# Load-line stability of the negative-resistance branch

**Student:** Nickel is plated from a bath with a suppressor, and the steady current curve is S-shaped. On its middle branch the current falls as the driving potential rises. How can such a state be held at a fixed cell voltage?

**Lecturer:** By a large enough resistance in series. Let me fix the quantities first. $j$ is the cathodic current density, counted positive. $E$ is the cathodic overpotential, also counted positive, so a larger $E$ drives deposition harder. $\theta$ is the suppressor coverage, and $R$ is the series resistance times the electrode area. The anode stays at its equilibrium potential, so the fixed cell voltage is $V=E+jR$ in a steady state.

**Student:** And away from the steady state?

**Lecturer:** Then part of the current charges the double layer, with capacitance $c$ per area. For uniform states, where $E$ and $\theta$ depend on time alone,

$$c\,\frac{dE}{dt}=\frac{V-E}{R}-f(E,\theta),\qquad \frac{d\theta}{dt}=g(E,\theta).$$

Here $f$ is the deposition current density and $g$ the net rate of suppressor adsorption. Subscripts on $f$ and $g$ denote partial derivatives at the state considered. The premises are:

1. $f$ and $g$ are continuously differentiable, and $f_E>0$: at frozen coverage, more overpotential gives more current.
2. The steady curve is a connected, differentiable curve $E(j),\theta(j)$. Its slope $r=dE/dj$ is positive on the lower branch, negative on the middle branch and positive on the upper branch.
3. On the lower branch the coverage is stable at fixed $E$, which means $g_\theta<0$ there.
4. $g_E$ and $g_\theta$ do not vanish together on the curve.
5. Charging is fast: $c\,g_\theta<f_E$ at the state considered.

"Stable" means that every small uniform perturbation decays exponentially. The claim is that a middle-branch state is stable if and only if $R>|r|$.

## Which slope enters

**Student:** You assume $f_E>0$ and then speak of a negative slope. Isn't that a contradiction?

**Lecturer:** No, they are two different slopes. At frozen coverage $dE/dj=1/f_E$, which is positive. Along the steady curve the coverage has time to follow. There we have two identities in $j$:

$$f(E(j),\theta(j))=j,\qquad g(E(j),\theta(j))=0.$$

Differentiate both:

$$f_E\,r+f_\theta\,\theta'=1,\qquad g_E\,r+g_\theta\,\theta'=0.$$

Multiply the first by $g_\theta$, the second by $f_\theta$, and subtract. The terms in $\theta'$ cancel:

$$D\,r=g_\theta,\qquad D=f_Eg_\theta-f_\theta g_E.$$

**Student:** Before you divide by $D$, show me that it isn't zero.

**Lecturer:** Multiply the first equation by $g_E$, the second by $f_E$, and subtract. That gives $-D\,\theta'=g_E$. If $D$ were zero, the two results would give $g_\theta=0$ and $g_E=0$ at once, which premise 4 excludes. So $D\neq0$ along the whole curve. Since $D$ is continuous on a connected curve, it keeps one sign.

**Student:** Which sign?

**Lecturer:** On the lower branch $r>0$ and $g_\theta<0$, so $D=g_\theta/r<0$. Hence $D<0$ everywhere on the curve. On the middle branch $r<0$, and therefore

$$g_\theta=D\,r>0.$$

At fixed $E$ a small excess of coverage grows there. This is the instability that the resistor has to remove.

## The stability test

**Student:** Then perturb it.

**Lecturer:** Write $\delta E$ and $\delta\theta$ for small deviations at fixed $V$. To first order,

$$\frac{d}{dt}\begin{pmatrix}\delta E\\ \delta\theta\end{pmatrix}=J\begin{pmatrix}\delta E\\ \delta\theta\end{pmatrix},\qquad J=\begin{pmatrix}-\dfrac{1}{c}\left(\dfrac1R+f_E\right)&-\dfrac{f_\theta}{c}\\ g_E&g_\theta\end{pmatrix}.$$

The two eigenvalues have the sum $\operatorname{tr}J$ and the product $\det J$. If the determinant is positive, they are either a complex pair with real part $\tfrac12\operatorname{tr}J$, or two real numbers of the same sign, which is the sign of the trace. If the determinant is negative, one eigenvalue is positive. If it is zero, one eigenvalue is zero. So every perturbation decays exponentially if and only if $\operatorname{tr}J<0$ and $\det J>0$.

**Student:** The trace contains $g_\theta$, which you have just shown to be positive.

**Lecturer:** And that is where premise 5 enters:

$$\operatorname{tr}J=\frac{c\,g_\theta-f_E}{c}-\frac{1}{Rc}<0$$

for every positive $R$. The determinant is

$$\det J=-\frac1c\left[\frac{g_\theta}{R}+f_Eg_\theta-f_\theta g_E\right]=-\frac1c\left[\frac{g_\theta}{R}+D\right].$$

Insert $g_\theta=D\,r$:

$$\det J=-\frac{D}{cR}\,(R+r).$$

Since $-D>0$, the determinant is positive if and only if $R+r>0$. On the middle branch $r=-|r|$, so

$$\boxed{\text{stable}\iff R>\left|\frac{dE}{dj}\right|_{\text{steady curve}}}$$

At $R=|r|$ one eigenvalue is zero, so there is no exponential decay and the strict inequality stands.

**Student:** I could have guessed that. The total resistance is $R+r$, and a positive total is stable. Why all the work?

**Lecturer:** Because the guess misses the sign of $D$. Take a state with negative $r$ but $g_\theta<0$. Then $D=g_\theta/r$ is positive. The trace is still negative, but the determinant is now positive if and only if $R+r<0$. That state needs $R<|r|$, the opposite rule. The S-shape together with premise 3 is what fixes $D<0$.

**Student:** Does the load line show this?

**Lecturer:** Yes. The load line is $j=(V-E)/R$, and it meets the steady curve where $V=E(j)+jR$. Along the curve

$$\frac{dV}{dj}=r+R.$$

So a middle-branch state is stable exactly when the steady current there rises with the cell voltage. In a plot of $j$ against $E$, the load line has slope $-1/R$ and the branch has slope $-1/|r|$. Stability means that the load line is the less steep of the two.

**Student:** How quickly does a perturbation decay?

**Lecturer:** Multiply the characteristic equation by $c$:

$$c\lambda^2-(c\operatorname{tr}J)\,\lambda+c\det J=0.$$

As $c\to0$, $c\operatorname{tr}J\to-(1/R+f_E)$, while $c\det J=-D(R+r)/R$ does not depend on $c$. The eigenvalue that stays bounded therefore tends to

$$\lambda=\frac{D\,(R+r)}{1+Rf_E}.$$

With $D<0$ and $f_E>0$, its sign repeats the criterion.

**Student:** So a big resistor also keeps the deposit uniform over the electrode?

**Lecturer:** That doesn't follow. Split the electrode into two equal patches behind one common resistance, both at the same $E$. Let one coverage rise by $\delta\theta$ and the other fall by $\delta\theta$. To first order the total current is unchanged, so $E$ stays where it was. Each deviation then obeys

$$\frac{d\,\delta\theta}{dt}=g_\theta\,\delta\theta,$$

and on the middle branch $g_\theta>0$. This perturbation grows for every $R$. The boxed criterion concerns uniform perturbations.

## A nickel bath model

**Student:** Give me an $f$ and a $g$ that produce such a curve.

**Lecturer:** Take an assumed model of suppressor breakdown in nickel plating. Bare surface carries a Tafel current, covered surface carries a fraction $\varepsilon$ of it, and deposition removes suppressor at a rate proportional to $j^2$:

$$f=j_0\,e^{E/b}\,(1-\theta+\varepsilon\theta),\qquad g=\nu\left[1-\theta-\theta\left(\frac{f}{j_c}\right)^2\right],\qquad b=\frac{k_BT}{\alpha e}.$$

In $b$, $e$ is the elementary charge and $\alpha$ the apparent transfer coefficient. With $x=j/j_c$, the condition $g=0$ gives $\theta=1/(1+x^2)$. Then $1-\theta+\varepsilon\theta=(x^2+\varepsilon)/(1+x^2)$, and solving $f=j$ for $E$ gives

$$E=b\ln\left[\frac{j_c}{j_0}\,\frac{x(1+x^2)}{x^2+\varepsilon}\right].$$

Differentiate with respect to $j=j_cx$:

$$r=\frac{b}{j_c}\left[\frac1x+\frac{2x}{1+x^2}-\frac{2x}{x^2+\varepsilon}\right]=\frac{b}{j_c}\,\frac{P}{x(1+x^2)(x^2+\varepsilon)},$$

$$P=x^4-(1-3\varepsilon)x^2+\varepsilon.$$

**Student:** Where is $P$ negative?

**Lecturer:** Between its roots in $x^2$,

$$x_\pm^2=\frac{1-3\varepsilon\pm\sqrt{(1-\varepsilon)(1-9\varepsilon)}}{2}.$$

For $0<\varepsilon<1/9$ they are real and distinct. Their sum $1-3\varepsilon$ and product $\varepsilon$ are positive, so both are positive. The slope is thus positive, negative and positive in turn as $j$ grows, which is the required S-shape.

**Student:** And the other premises?

**Lecturer:** Here $f_E=j/b>0$. The two derivatives of $g$ on the steady curve are

$$g_E=-\frac{2\nu\theta j}{j_c^2}\,f_E,\qquad g_\theta=-\nu(1+x^2)-\frac{2\nu\theta j}{j_c^2}\,f_\theta.$$

In $D$ the terms with $f_\theta$ cancel, leaving

$$D=-\nu(1+x^2)\,f_E<0.$$

Also $g_E\neq0$ for $j>0$, so premise 4 holds. From $g_\theta=D\,r$,

$$g_\theta=-\frac{\nu P}{x^2+\varepsilon},$$

which is negative on the lower branch, as premise 3 asks.

## Numbers for a dilute sulfate bath

**Student:** Now put in a poorly conducting bath.

**Lecturer:** Let parallel plates stand 2 mm apart at 298 K, and let the electrolyte have uniform conductivity $\sigma$. The ohmic drop is $jL/\sigma$ over the gap $L$, so $R=L/\sigma$. The desired current density is 4 mA cm$^{-2}$. All other inputs are assumed model parameters:

- transfer coefficient $\alpha$ = 0.5, and $j_0$ = 0.001 mA cm$^{-2}$;
- $j_c$ = 10 mA cm$^{-2}$, and $\varepsilon$ = 0.01;
- $\nu$ = 0.1 s$^{-1}$, and $c$ = 0.2 F m$^{-2}$;
- $\sigma$ = 1 S m$^{-1}$ for the dilute bath, and 10 S m$^{-1}$ for a better conducting bath with the same kinetics.

These give $b$ = 51.4 mV. The middle branch runs from 1.02 to 9.80 mA cm$^{-2}$, so the desired current density lies on it. There $E$ = 0.525 V and

$|r|$ = 7.79 Ω cm$^2$.

**Student:** Is charging fast enough?

**Lecturer:** Compare the two sides of premise 5: $c\,g_\theta$ = 0.0141 S m$^{-2}$ and $f_E$ = 779 S m$^{-2}$. The first is smaller, so the criterion applies. In each bath $V=E+jR$ is set to give the same steady state:

| Quantity | Dilute bath | Better conducting bath |
|---|---|---|
| $R$ in Ω cm$^2$ | 20 | 2 |
| $V$ in V | 0.605 | 0.533 |
| $\lambda$ in s$^{-1}$, for $c\to0$ | −0.0431 | 0.0452 |
| Uniform perturbation | decays | grows |

**Student:** So the poor conductor is the one that holds the state.

**Lecturer:** In this model, yes. Setting $L/\sigma=|r|$ gives the dividing conductivity $\sigma^*=L/|r|$ = 2.57 S m$^{-1}$. The dilute bath lies below it, so its $R$ exceeds $|r|$ and the middle-branch state is stable to uniform perturbations. The better conducting bath lies above it, and there the same state is unstable.

The cell voltage $V=E+jR$ is plotted against the steady current density $j$ for both baths and for $R=0$, with the gap held at 2 mm, the temperature at 298 K and the kinetic parameters as listed. Without series resistance the curve falls between the two vertical lines, which bound the middle branch. At the desired 4 mA cm$^{-2}$ the curve of the better conducting bath still falls, so the state is unstable, while that of the dilute bath rises, so the state is stable to uniform perturbations.

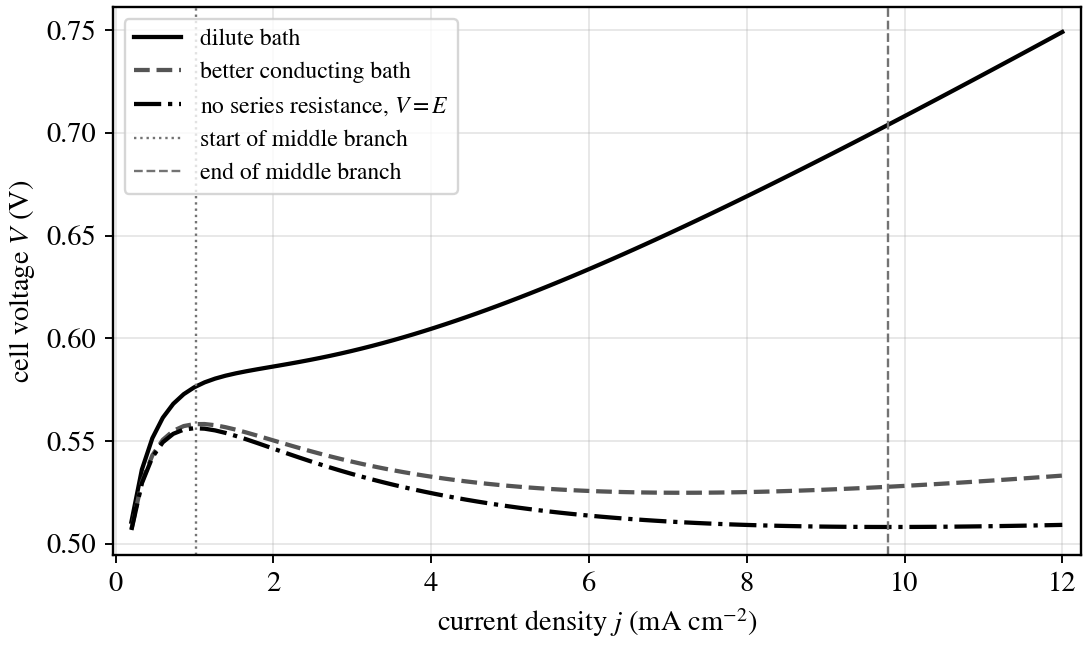

